A model electron sits in a row of four wells, at $x=\pm5$ and $\pm15$ Å. The outer two wells are raised by 0.56 eV, and weak tunnelling connects neighbours. Without a driving field, the two states of the inner wells lie near $\pm0.05$ eV and those of the outer wells near 0.56 eV. An oscillating field of fixed amplitude $F$ then adds the energy $Fx\cos(\omega t/\hbar)$, where $\omega$ is the photon energy.

The driven system has no stationary states, but it has modes that repeat every period apart from a phase:

$$\psi(t)=e^{-i\varepsilon t/\hbar}\sum_n c_n\,e^{in\omega t/\hbar},\qquad \sum_n\|c_n\|^2=1 .$$

Here $c_n$ holds the amplitudes of the $n$th harmonic on the four wells. The quasienergy $\varepsilon$ is an eigenvalue of a matrix built from these harmonics. The figure follows two such eigenvalues, for modes of the same symmetry, as the photon energy changes.

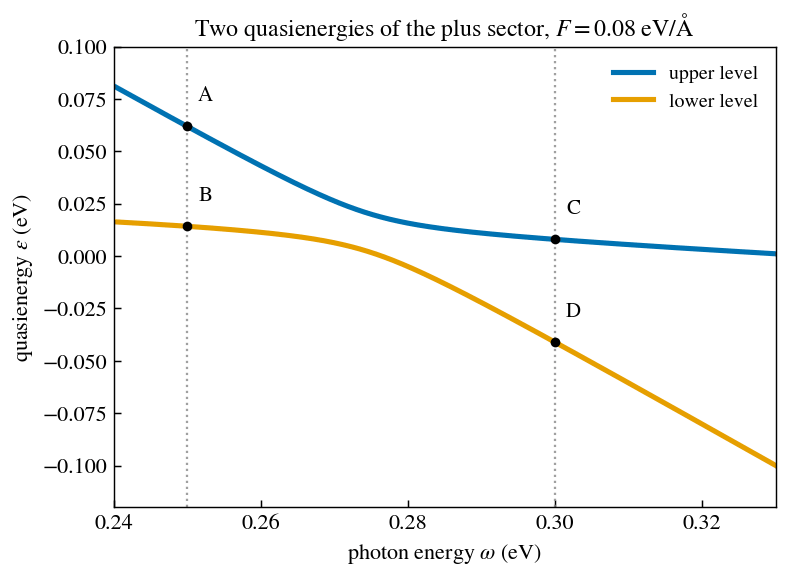

**Exercise**

In the matrix, $\omega$ appears only as a term $n\omega$ on the diagonal of each harmonic block. The energy averaged over one period, $\bar E$, is related to the quasienergy by

$$\varepsilon=\bar E+\bar n\,\omega,\qquad \bar n=\sum_n n\|c_n\|^2 .$$

Neither $\bar E$ nor $\bar n$ is plotted.

1. Follow the blue curve from A to C. By how much does $\bar E$ change?
2. In which wells does the electron mainly reside at each of the four marked points?
3. Find the photon energy at which the two curves are closest. How much do the average energies of the two modes differ there, and roughly where do both lie?

**Solution**

*The missing quantity is in the slope.* Raise $\omega$ by a small amount $d\omega$. Each diagonal block of the matrix changes by $n\,d\omega$, and nothing else changes. To first order, an eigenvalue moves by the average of this change over its eigenvector, so

$$\frac{d\varepsilon}{d\omega}=\bar n,\qquad \bar E=\varepsilon-\omega\frac{d\varepsilon}{d\omega}.$$

Geometrically, $\bar E$ is the height at which the tangent to the curve, extended far beyond the left edge of the figure, would reach $\omega=0$.

*1. From A to C.* Around A, the blue curve falls from about 0.081 eV at $\omega=0.24$ eV to about 0.043 eV at 0.26 eV. Its slope is therefore

$$\bar n_A\approx\frac{0.043-0.081}{0.02}=-1.9 .$$

With $\varepsilon_A\approx0.062$ eV,

$$\bar E_A\approx0.062+0.25\times1.9\approx0.54\ \text{eV}.$$

Around C, the same curve falls only from about 0.011 eV at 0.29 eV to about 0.0055 eV at 0.31 eV, a slope of about $-0.28$. Hence

$$\bar E_C\approx0.008+0.30\times0.28\approx0.09\ \text{eV}.$$

The average energy drops by about 0.45 eV, while the quasienergy itself drops by only about 0.05 eV. Almost all of the change is carried by the bend in the curve. An error of 0.05 in a slope shifts $\bar E$ by about 0.01 to 0.015 eV, so the result is secure.

*2. Where the electron resides.* The value at A is close to the energy of the raised outer wells, while that at C is much closer to the inner-well levels. A is therefore mainly an outer-well mode and C mainly an inner-well mode. Since $\bar E$ includes the interaction with the field, it identifies the character of the mode without giving exact populations.

Now lay a ruler along the orange curve at B and at D. The steepness has changed hands: the orange curve is shallow where the blue one is steep, and the reverse. The same calculation makes B an inner-well mode and D an outer-well mode. Thus A and D share a character, although they lie on different curves, and so do B and C. If the photon energy were swept slowly enough for the electron to remain on the blue curve, it would be transferred from the outer wells to the inner ones.

*3. At the narrowest place.* Where the vertical distance between two smooth curves is smallest, its derivative vanishes. The two slopes are then equal, and so are the two values of $\bar n$. Subtracting the relation $\varepsilon=\bar E+\bar n\omega$ for one mode from that for the other removes the term in $\omega$:

$$\bar E_{\text{blue}}-\bar E_{\text{orange}}=\varepsilon_{\text{blue}}-\varepsilon_{\text{orange}} .$$

At this one photon energy, the difference in average energy can be measured directly as the gap between the curves. It is just under 0.02 eV, compared with roughly 0.45 eV at either dotted line.

To find where both energies lie, use the line midway between the curves. Its height is about 0.038 eV at the left dotted line and $-0.0165$ eV at the right one, giving a slope of

$$\frac{-0.0165-0.038}{0.05}=-1.09 .$$

This midline is nearly straight, and at closest approach both curves share its slope. There $\omega\approx0.275$ eV and the midline is at about 0.011 eV, so the two average energies are centred on

$$0.011+0.275\times1.09\approx0.31\ \text{eV}.$$

That is halfway between the inner-well and outer-well values found above. Each mode is now a nearly equal mixture of the two characters, which is why their average energies almost coincide.